\section*{Counting coherent kernels when the pupil is out of focus}

A partially coherent image is a sum of coherent images, one for each eigenfunction of the transmission cross coefficient (TCC). Let the eigenvalues be $\mu_n$. The participation number
\begin{equation}
K=\frac{\left(\sum_n\mu_n\right)^2}{\sum_n\mu_n^2}
\label{eq:K}
\end{equation}
measures how many of these coherent kernels share the weight: $N$ equal nonzero eigenvalues give $K=N$. For a small disc source of partial coherence factor $\sigma$ and an ideal pupil,
\begin{equation}
K\simeq 1+\frac{512\,\sigma}{45\pi^2}.
\label{eq:ideal}
\end{equation}
The word ``ideal'' contains the assumption examined here: the pupil has no phase. Defocus breaks it. The task is to find where the phase enters, which term it adds to $K$, and how large that term is for an EUV pupil.

\subsection*{Conventions and premises}

The model is scalar Hopkins imaging. Pupil coordinates $\mathbf f$ and source coordinates $\mathbf s$ are measured in units of $\mathrm{NA}/\lambda$, so the pupil is the unit disc and the source is a uniform disc of radius $\sigma$. The source density $S(\mathbf s)$ integrates to 1. The pupil function is $P=e^{i\phi}$ inside the unit disc and zero outside.

The exercise fixes a wavelength of 13.5 nm, a numerical aperture of 0.33, $\sigma=$ 0.2 and a defocus $z$ of 50 nm in vacuum. A plane wave at pupil radius $r$ travels at an angle whose sine is $\mathrm{NA}\,r$, so a displacement $z$ of the image plane gives it the phase $(2\pi z/\lambda)\sqrt{1-\mathrm{NA}^2r^2}$. Expanding the root to order $r^2$ and dropping the constant phase leaves a quadratic phase. Its sign does not affect $K$, since complex conjugation of $P$ leaves the eigenvalues unchanged. We therefore write
\begin{equation}
\phi(\mathbf f)=a|\mathbf f|^2,\qquad a=\frac{\pi z\,\mathrm{NA}^2}{\lambda}.
\label{eq:a}
\end{equation}
Here $a$ is the phase in radians at the pupil edge relative to the centre. In the setting it equals 1.27 rad.

\subsection*{From eigenvalues to the OTF}

The TCC is the kernel
\begin{equation}
T(\mathbf f_1,\mathbf f_2)=\int S(\mathbf s)\,P(\mathbf f_1+\mathbf s)\,P^*(\mathbf f_2+\mathbf s)\,d^2s .
\end{equation}
The sum of its eigenvalues is its trace. Setting $\mathbf f_1=\mathbf f_2$ and integrating gives the pupil area times the source power, which is $\pi$. The sum of squared eigenvalues is the integral of $|T|^2$ over both frequencies. Writing the two factors of $T$ with source points $\mathbf s$ and $\mathbf s'$ and doing the frequency integrals first gives
\begin{equation}
\sum_n\mu_n^2=\iint S(\mathbf s)S(\mathbf s')\left|\int P(\mathbf f+\mathbf s)P^*(\mathbf f+\mathbf s')\,d^2f\right|^2d^2s\,d^2s'.
\end{equation}
The inner integral depends on $\mathbf u=\mathbf s-\mathbf s'$ and equals $\pi H(\mathbf u)$, where
\begin{equation}
H(\mathbf u)=\frac1\pi\int P(\mathbf f+\mathbf u)P^*(\mathbf f)\,d^2f
\label{eq:otf}
\end{equation}
is the optical transfer function (OTF), normalised to $H(0)=1$. Hence
\begin{equation}
K=\frac{1}{\left\langle|H(\mathbf s-\mathbf s')|^2\right\rangle},
\label{eq:general}
\end{equation}
with the average taken over two source points drawn independently from $S$. No assumption about the phase has been made so far. Equation~(\ref{eq:general}) holds for the defocused pupil as it stands.

\subsection*{Where the phase-free pupil enters}

The assumption enters when a specific $H$ is put into (\ref{eq:general}). With $\phi=0$, the integral (\ref{eq:otf}) is the overlap area of two unit discs a distance $u$ apart, divided by $\pi$:
\begin{equation}
H_0(u)=\frac2\pi\left[\arccos\frac u2-\frac u2\sqrt{1-\frac{u^2}{4}}\right]
=1-\frac{2u}{\pi}+O(u^3).
\label{eq:H0}
\end{equation}
The linear term comes from the hard pupil edge: shifting the disc by $u$ removes a crescent whose area is proportional to $u$.

The average over source pairs needs the distribution of $u$. For a uniform disc, put $u=2\sigma\cos\psi$ with $0\le\psi\le\pi/2$. The overlap area of two source discs then gives
\begin{equation}
\langle g(u)\rangle=\frac8\pi\int_0^{\pi/2}\sin2\psi\left(\psi-\tfrac12\sin2\psi\right)g(2\sigma\cos\psi)\,d\psi .
\label{eq:avg}
\end{equation}
Its first three moments are
\begin{equation}
\langle u\rangle=\frac{128\,\sigma}{45\pi},\qquad
\langle u^2\rangle=\sigma^2,\qquad
\langle u^3\rangle=\frac{2048\,\sigma^3}{525\pi}.
\label{eq:moments}
\end{equation}
To first order $H_0^2=1-4u/\pi$, and the first moment turns (\ref{eq:general}) into (\ref{eq:ideal}).

\subsection*{The OTF with defocus}

Now keep the phase. In (\ref{eq:otf}) shift the origin to the centre of the overlap region by $\mathbf f=\mathbf g-\mathbf u/2$. The phase difference becomes
\begin{equation}
a|\mathbf g+\mathbf u/2|^2-a|\mathbf g-\mathbf u/2|^2=2a\,\mathbf g\cdot\mathbf u .
\end{equation}
The region is symmetric under $\mathbf g\to-\mathbf g$, so the sine part integrates to zero and $H$ is real. Let $x$ be the component of $\mathbf g$ along $\mathbf u$. For $x>0$ the region has half-height $\sqrt{1-(x+u/2)^2}$. The substitution $x+u/2=\sin\theta$ gives
\begin{equation}
H(u)=\frac4\pi\int_{\arcsin(u/2)}^{\pi/2}\cos\!\left[2au\left(\sin\theta-\frac u2\right)\right]\cos^2\theta\,d\theta .
\label{eq:H}
\end{equation}
At $a=0$ this returns (\ref{eq:H0}).

For small $u$ at fixed $a$, expand the cosine as $1-2a^2u^2x^2+O(u^4)$. The integral of $x^2$ over the overlap region, divided by $\pi$, is
\begin{equation}
M(u)=\frac4\pi\int_{u/2}^{1}\left(y-\frac u2\right)^2\sqrt{1-y^2}\,dy
=\frac14-\frac{4u}{3\pi}+O(u^2).
\end{equation}
Therefore
\begin{equation}
H=H_0-2a^2u^2M+O(u^4)
=1-\frac{2u}{\pi}-\frac{a^2u^2}{2}+O(u^3).
\end{equation}
The phase leaves the linear term untouched and enters at second order. The slope set by the pupil edge is the same in and out of focus.

\subsection*{The first correction}

Squaring gives
\begin{equation}
H^2=1-\frac{4u}{\pi}+\left(\frac{4}{\pi^2}-a^2\right)u^2+O(u^3).
\end{equation}
Insert the moments (\ref{eq:moments}) and abbreviate $c=512/(45\pi^2)$. The average is
\begin{equation}
\langle H^2\rangle=1-c\sigma+\left(\frac4{\pi^2}-a^2\right)\sigma^2+O(\sigma^3),
\end{equation}
and its reciprocal is
\begin{equation}
K=1+c\sigma+\left(c^2-\frac4{\pi^2}\right)\sigma^2+a^2\sigma^2+O(\sigma^3).
\label{eq:second}
\end{equation}
The first correction from dropping the phase-free assumption is thus
\begin{equation}
\Delta K\simeq a^2\sigma^2=\left(\frac{\pi z\,\mathrm{NA}^2\sigma}{\lambda}\right)^2 .
\label{eq:delta}
\end{equation}
It is positive: defocus raises the number of kernels. The other second-order term in (\ref{eq:second}) belongs to the ideal pupil. A comparison of $K$ with the first-order formula must keep the two apart, since the second one is present in perfect focus too.

The next order shows how (\ref{eq:delta}) changes with a finite source. In $H$, the part proportional to $a^2u^3$ has the coefficient $8/(3\pi)$, from the linear term of $M$. In $H^2$, twice this coefficient and the product of the linear and quadratic terms add up to
\begin{equation}
\frac{16}{3\pi}+\frac2\pi=\frac{22}{3\pi}.
\end{equation}
Averaging multiplies it by $\langle u^3\rangle$. Taking the reciprocal reverses its sign and adds the cross term $2c\,a^2\sigma^3$. The sum is
\begin{equation}
\Delta K=a^2\sigma^2\left[1-\frac{1024\,\sigma}{175\pi^2}+O(\sigma^2)\right].
\label{eq:next}
\end{equation}

\subsection*{Size in the EUV setting}

The first-order formula (\ref{eq:ideal}) gives $K=$ 1.231. At 50 nm of defocus the contributions to (\ref{eq:second}) beyond 1 are:
\begin{itemize}
\item 0.231 from the linear term;
\item 0.0369 from the ideal pupil at second order;
\item 0.0642 from defocus.
\end{itemize}
The defocus term is larger than the second-order term of the ideal pupil.

No expansion in $\sigma$ is needed to check this. Put (\ref{eq:H}) into (\ref{eq:avg}) and integrate numerically. The result is $K=$ 1.329 with defocus and $K=$ 1.272 without it, so the full correction is $\Delta K=$ 0.0574. The leading term (\ref{eq:delta}) overstates it, and the bracket in (\ref{eq:next}) lowers the estimate to 0.0566. Of the total excess $K-1$, defocus supplies 17.4 per cent.

The same calculation at three defocus values gives:

\begin{center}
\begin{tabular}{cccc}
$z$ (nm) & $a$ (rad) & $a^2\sigma^2$ & full $\Delta K$\\
\hline
25 & 0.634 & 0.0161 & 0.0142\\
50 & 1.27 & 0.0642 & 0.0574\\
75 & 1.90 & 0.145 & 0.131
\end{tabular}
\end{center}

In each row the full value lies below the leading term. The leading term grows as $z^2$, while the linear term $c\sigma$ does not depend on $z$. The two are equal when $a^2\sigma=c$, that is at
\begin{equation}
z=\frac{\lambda}{\pi\,\mathrm{NA}^2}\sqrt{\frac c\sigma},
\end{equation}
which is 94.7 nm for this source and pupil.

The full corrections from the table fall below the leading parabola and stay close to the curve that includes the bracket of (\ref{eq:next}), while the leading term climbs to the constant linear term $c\sigma$ and passes it. Plotted are these contributions to $K$ against the defocus $z$, with $\sigma=$ 0.2, a numerical aperture of 0.33 and a wavelength of 13.5 nm held fixed.

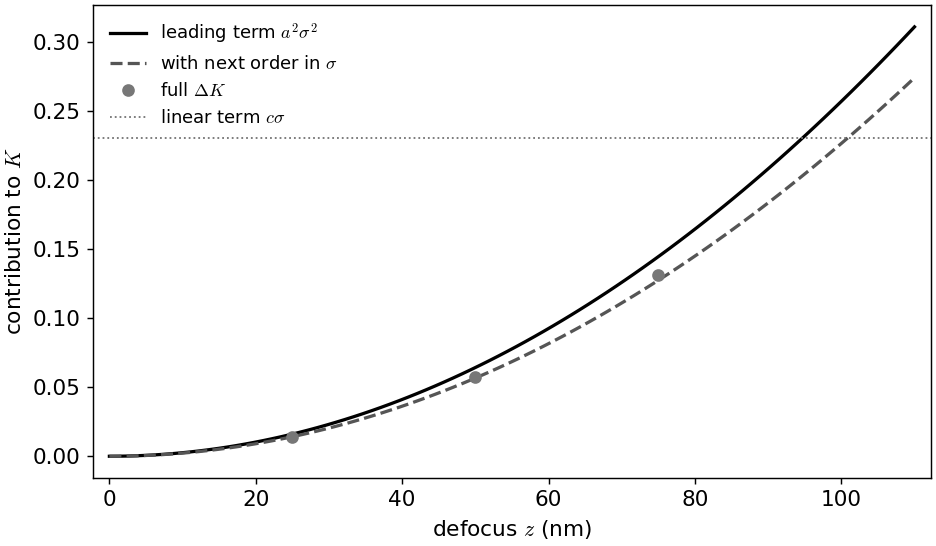

\subsection*{Why defocus adds kernels}

A source point at $\mathbf s$ uses the shifted pupil $P(\mathbf f+\mathbf s)$, whose phase is
\begin{equation}
a|\mathbf f+\mathbf s|^2=a|\mathbf f|^2+2a\,\mathbf s\cdot\mathbf f+a|\mathbf s|^2 .
\end{equation}
The first term is common to all source points. It multiplies every field by the same phase factor and leaves all overlaps between fields unchanged. The last term is constant across the pupil and drops out of $|H|^2$. The middle term is linear in $\mathbf f$, so it displaces the coherent image. With the Fourier kernel $e^{2\pi i\mathbf f\cdot\mathbf x}$ and $\mathbf x$ in units of $\lambda/\mathrm{NA}$, the displacement has length $a|\mathbf s|/\pi$. In physical units this is $z\,\mathrm{NA}\,|\mathbf s|$, the sideways walk of a ray tilted by the source point.

Two independent source points have a root-mean-square separation $\sigma$, by (\ref{eq:moments}). Their images are therefore displaced from each other by the root-mean-square distance $d=z\,\mathrm{NA}\,\sigma$, and (\ref{eq:delta}) becomes
\begin{equation}
\Delta K\simeq\left(\frac{\pi\,\mathrm{NA}\,d}{\lambda}\right)^2 .
\end{equation}
In the setting $d$ is 3.30 nm, while the length $\lambda/(\pi\,\mathrm{NA})$ that it is compared with is 13.0 nm. The displaced fields overlap less, and one kernel represents them less well.

\subsection*{Other phases, and the full defocus phase}

The argument extends to any smooth pupil phase. Let $\delta=\phi(\mathbf f+\mathbf u)-\phi(\mathbf f)$. Averaging over the overlap region gives $|\langle e^{i\delta}\rangle|^2=1-\mathrm{Var}\,\delta+O(u^4)$. To leading order $\delta=\mathbf u\cdot\nabla\phi$, and the variance may be taken over the whole pupil. For a uniform disc source $\langle u_iu_j\rangle=\tfrac12\sigma^2\delta_{ij}$, where $\delta_{ij}$ is the Kronecker symbol, so
\begin{equation}
\Delta K\simeq\frac{\sigma^2}{2}\left[\overline{|\nabla\phi|^2}-\left|\overline{\nabla\phi}\right|^2\right],
\label{eq:anyphase}
\end{equation}
with bars for pupil averages. A pure tilt has a constant gradient and contributes nothing. For $\phi=a|\mathbf f|^2$ the mean squared gradient is $2a^2$, which reproduces (\ref{eq:delta}).

This formula also tests the quadratic approximation made in (\ref{eq:a}). The full phase $(2\pi z/\lambda)\sqrt{1-\mathrm{NA}^2r^2}$ has a gradient that averages to zero by symmetry. Averaging its square over the disc gives
\begin{equation}
\Delta K\simeq\frac{2\pi^2z^2\sigma^2}{\lambda^2}\left[-\ln\!\left(1-\mathrm{NA}^2\right)-\mathrm{NA}^2\right].
\end{equation}
At the given aperture this is 1.079 times the value from (\ref{eq:delta}), and the leading correction becomes 0.0693.

\subsection*{What the correction means for the first kernel}

Let $p_n=\mu_n/\sum_m\mu_m$ be the eigenvalue shares and $p_1$ the largest. Since $p_1^2\le\sum_np_n^2\le p_1\sum_np_n=p_1$ and the middle sum is $1/K$,
\begin{equation}
\frac1K\le p_1\le\frac1{\sqrt K}.
\end{equation}
With the quadratic phase, the share of the first kernel lies between 0.786 and 0.887 in focus, and between 0.752 and 0.867 at 50 nm of defocus. Both bounds move down. A kernel budget based on (\ref{eq:ideal}) omits this shift; adding $a^2\sigma^2$ supplies its leading part from the defocus, aperture, wavelength and source radius.